\section*{Oscillator-strength sum for the $1s^2$ ground state of Li$^+$}

\textbf{Problem.} (a) Derive the Thomas--Reiche--Kuhn sum rule for $N$ electrons. (b) Reduce Li$^+$ to two electrons in a screened Coulomb field and show, with two odd basis functions, that the sum is met exactly. (c) Compare the result with the full spectrum of the same Hamiltonian. (d) Treat an excited initial state.

\textbf{Conventions.} The nucleus is fixed at the origin, $m$ is the electron mass and $Z=\sum_{i=1}^{N}z_i$. For a transition from $|i\rangle$ to $|k\rangle$,
\begin{equation}
f_{ki}=\frac{2m}{\hbar^2}\,(E_k-E_i)\,|\langle k|Z|i\rangle|^2 ,
\label{f}
\end{equation}
so absorption counts positive and emission negative. Sums over $k$ include an integral over the continuum.

\subsection*{(a) General statement}

Let $H=\sum_i \mathbf p_i^2/2m+V(\mathbf r_1,\dots,\mathbf r_N)$, where $V$ is local and independent of velocity. The electron repulsion is part of $V$. Since $V$ commutes with $Z$, the kinetic energy alone contributes:
\begin{equation}
[H,Z]=-\frac{i\hbar}{m}\sum_i p_{z,i},\qquad
[[H,Z],Z]=-\frac{N\hbar^2}{m}.
\label{dc}
\end{equation}
For a normalised bound eigenstate $|i\rangle$, expand the double commutator, use $H|i\rangle=E_i|i\rangle$ and insert a complete set of eigenstates:
\begin{equation}
\langle i|[[H,Z],Z]|i\rangle=-2\langle i|Z(H-E_i)Z|i\rangle
=-2\sum_k(E_k-E_i)|\langle k|Z|i\rangle|^2 .
\label{exp}
\end{equation}
Equations \eqref{f}--\eqref{exp} give
\begin{equation}
\boxed{\;\sum_k f_{ki}=N\;}
\label{trk}
\end{equation}

The middle expression in \eqref{exp} shows what a finite basis needs. If $|i\rangle$ is an exact eigenstate and the basis contains $Z|i\rangle$, diagonalising $H$ in that basis leaves $\langle i|Z(H-E_i)Z|i\rangle$ unchanged. The finite sum is then also $N$.

\subsection*{(b) Model with two basis functions}

Replace the nuclear attraction and the electron repulsion in Li$^+$ by the attraction of an assumed effective charge $\zeta=2.7$:
\begin{equation}
H_{\rm m}=\sum_{i=1}^{2}h_i,\qquad
h=\frac{\mathbf p^2}{2m}-\frac{\zeta e^2}{4\pi\varepsilon_0 r}.
\end{equation}
This potential is local, so \eqref{trk} applies with $N=2$. Define $a=a_0/\zeta$ and $\mathcal E=\hbar^2/(ma^2)$. The exact ground state is the spin singlet with spatial part $\Psi_0=\psi(1)\psi(2)$, where
\begin{equation}
\psi=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad h\psi=\varepsilon_0^{\rm m}\psi,\qquad \varepsilon_0^{\rm m}=-\tfrac12\mathcal E .
\end{equation}

Take the odd functions $\varphi_1=(z/a)\psi$ and $\varphi_2=(zr/a^2)\psi$, and from them the singlet excitations
\begin{equation}
\Phi_j=\frac{1}{\sqrt2}\,[\varphi_j(1)\psi(2)+\psi(1)\varphi_j(2)] .
\end{equation}
Then $Z\Psi_0=\sqrt2\,a\,\Phi_1$, so the condition from part (a) is met. With $\Phi_1$ alone there is one line, and it carries the whole sum. The second function divides this strength between two lines.

\textbf{Matrices.} Because $\psi$ is normalised and orthogonal to $\varphi_j$, the two-electron matrices equal the one-electron ones. Write $\varphi_j=F_j\psi$. Integration by parts gives
\begin{equation}
\langle\varphi_j|h-\varepsilon_0^{\rm m}|\varphi_l\rangle
=\frac{\hbar^2}{2m}\int\psi^2\,\nabla F_j\cdot\nabla F_l\,d^3r .
\end{equation}
With $\langle r^n\rangle=(n+2)!\,a^n/2^{n+1}$ and $\langle z^2r^n\rangle=\langle r^{n+2}\rangle/3$, the overlap matrix $S$ and the excitation-energy matrix $\mathcal E A$ follow from
\begin{equation}
S=\begin{pmatrix}1&\tfrac52\\[2pt]\tfrac52&\tfrac{15}{2}\end{pmatrix},\qquad
A=\begin{pmatrix}\tfrac12&1\\[2pt]1&3\end{pmatrix}.
\end{equation}

\textbf{Levels.} With excitation energy $\lambda\mathcal E$,
\begin{equation}
\det(A-\lambda S)=\tfrac14(5\lambda^2-7\lambda+2)=0
\quad\Rightarrow\quad \lambda_1=\tfrac25,\quad \lambda_2=1 .
\end{equation}
The coefficient vectors are $c_1=(0,1)$ and $c_2=(3,-1)$, with squared norms $c^{T}Sc$ of $\tfrac{15}{2}$ and $\tfrac32$. Their overlaps with $\varphi_1$ are $\tfrac52$ and $\tfrac12$. Hence
\begin{equation}
|\langle 1|Z|0\rangle|^2=2a^2\,\frac{(5/2)^2}{15/2}=\tfrac53a^2,\qquad
|\langle 2|Z|0\rangle|^2=2a^2\,\frac{(1/2)^2}{3/2}=\tfrac13a^2 .
\end{equation}

\textbf{Strengths.} Equation \eqref{f} becomes $f_{k0}=2\lambda_k|\langle k|Z|0\rangle|^2/a^2$:
\begin{equation}
f_{10}=\tfrac43,\qquad f_{20}=\tfrac23,\qquad f_{10}+f_{20}=2=N .
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Level & Excitation energy & In eV & $f_{k0}$\\ \hline
1 & $\tfrac25\mathcal E$ & 79.3 & 1.33\\
2 & $\mathcal E$ & 198 & 0.667
\end{tabular}
\end{center}

The energies scale as $\zeta^2$, whereas the strengths do not contain $\zeta$.

\subsection*{(c) Comparison with the full spectrum}

The two levels are basis-set states, not eigenstates of $H_{\rm m}$. The bound one-electron excitations of $H_{\rm m}$ lie at $\tfrac12(1-1/n^2)\mathcal E$, and $\lambda_1=\tfrac25$ would require $n^2=5$. The value $\lambda_2=1$ lies above the ionisation threshold $\tfrac12\mathcal E=99.2$~eV.

In the full spectrum, $Z$ excites one electron from $\psi$ to a bound $np$ state or to a $p$ wave of energy $\tfrac12k^2\mathcal E$, where $k$ is dimensionless. The hydrogenic strengths per electron are
\begin{equation}
f_n=\frac{256}{3}\,\frac{n^5}{(n^2-1)^4}\left(\frac{n-1}{n+1}\right)^{2n},
\label{fn}
\end{equation}
\begin{equation}
\frac{df}{dk}=\frac{256}{3}\,\frac{k\,e^{-4\arctan(k)/k}}{(1+k^2)^4\,(1-e^{-2\pi/k})} .
\end{equation}
Two electrons double both contributions:
\begin{equation}
2\sum_{n=2}^{\infty}f_n=1.130,\qquad
2\int_0^\infty\frac{df}{dk}\,dk=0.8700,
\end{equation}
with total 2.000. The two-function model and the full spectrum distribute the strength differently, but both give $N=2$.

Adding the continuum to the bound levels completes the sum in the full spectrum. The figure shows the strength of all bound $np$ levels plus that of the $p$ waves from $k=0$ up to $k=q$, for both electrons; the curve is the same for every $\zeta$. It starts at the bound part, 1.130, rises most steeply at $q$ below 1 and levels off at $N=2$.

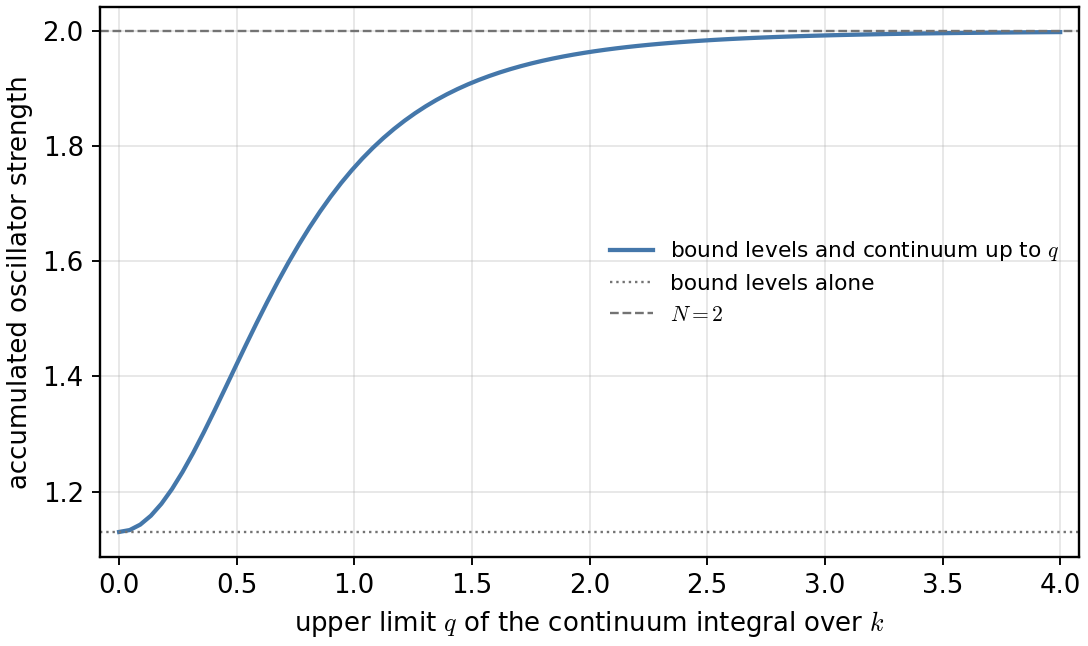

\subsection*{(d) Excited initial state}

Take the singlet $1s2p$ eigenstate of $H_{\rm m}$ with $M=0$. The one lower level is $1s^2$. Exchanging initial and final states in \eqref{f} reverses the sign, so \eqref{fn} gives
\begin{equation}
f(1s2p\to1s^2)=-2f_2=-\frac{2^{14}}{3^9}=-0.832 .
\end{equation}
The general rule \eqref{trk} still requires a total of 2. The absorption strengths from this state therefore add up to
\begin{equation}
2+2f_2=2.83.
\end{equation}

The three-state model of part (b) cannot replace the full spectrum here. Its excited levels are coupled by $Z$ to $\Psi_0$ alone, since they have equal parity. Starting from level 1 or level 2, its sums are $-\tfrac43$ and $-\tfrac23$. Together with the ground-state sum these add to zero, as the antisymmetry $f_{ki}=-f_{ik}$ demands in any finite set of states. The model thus fulfils the sum rule for the initial state $\Psi_0$, for which both conditions of part (a) hold. For every bound eigenstate of $H_{\rm m}$, the rule follows from the complete spectrum.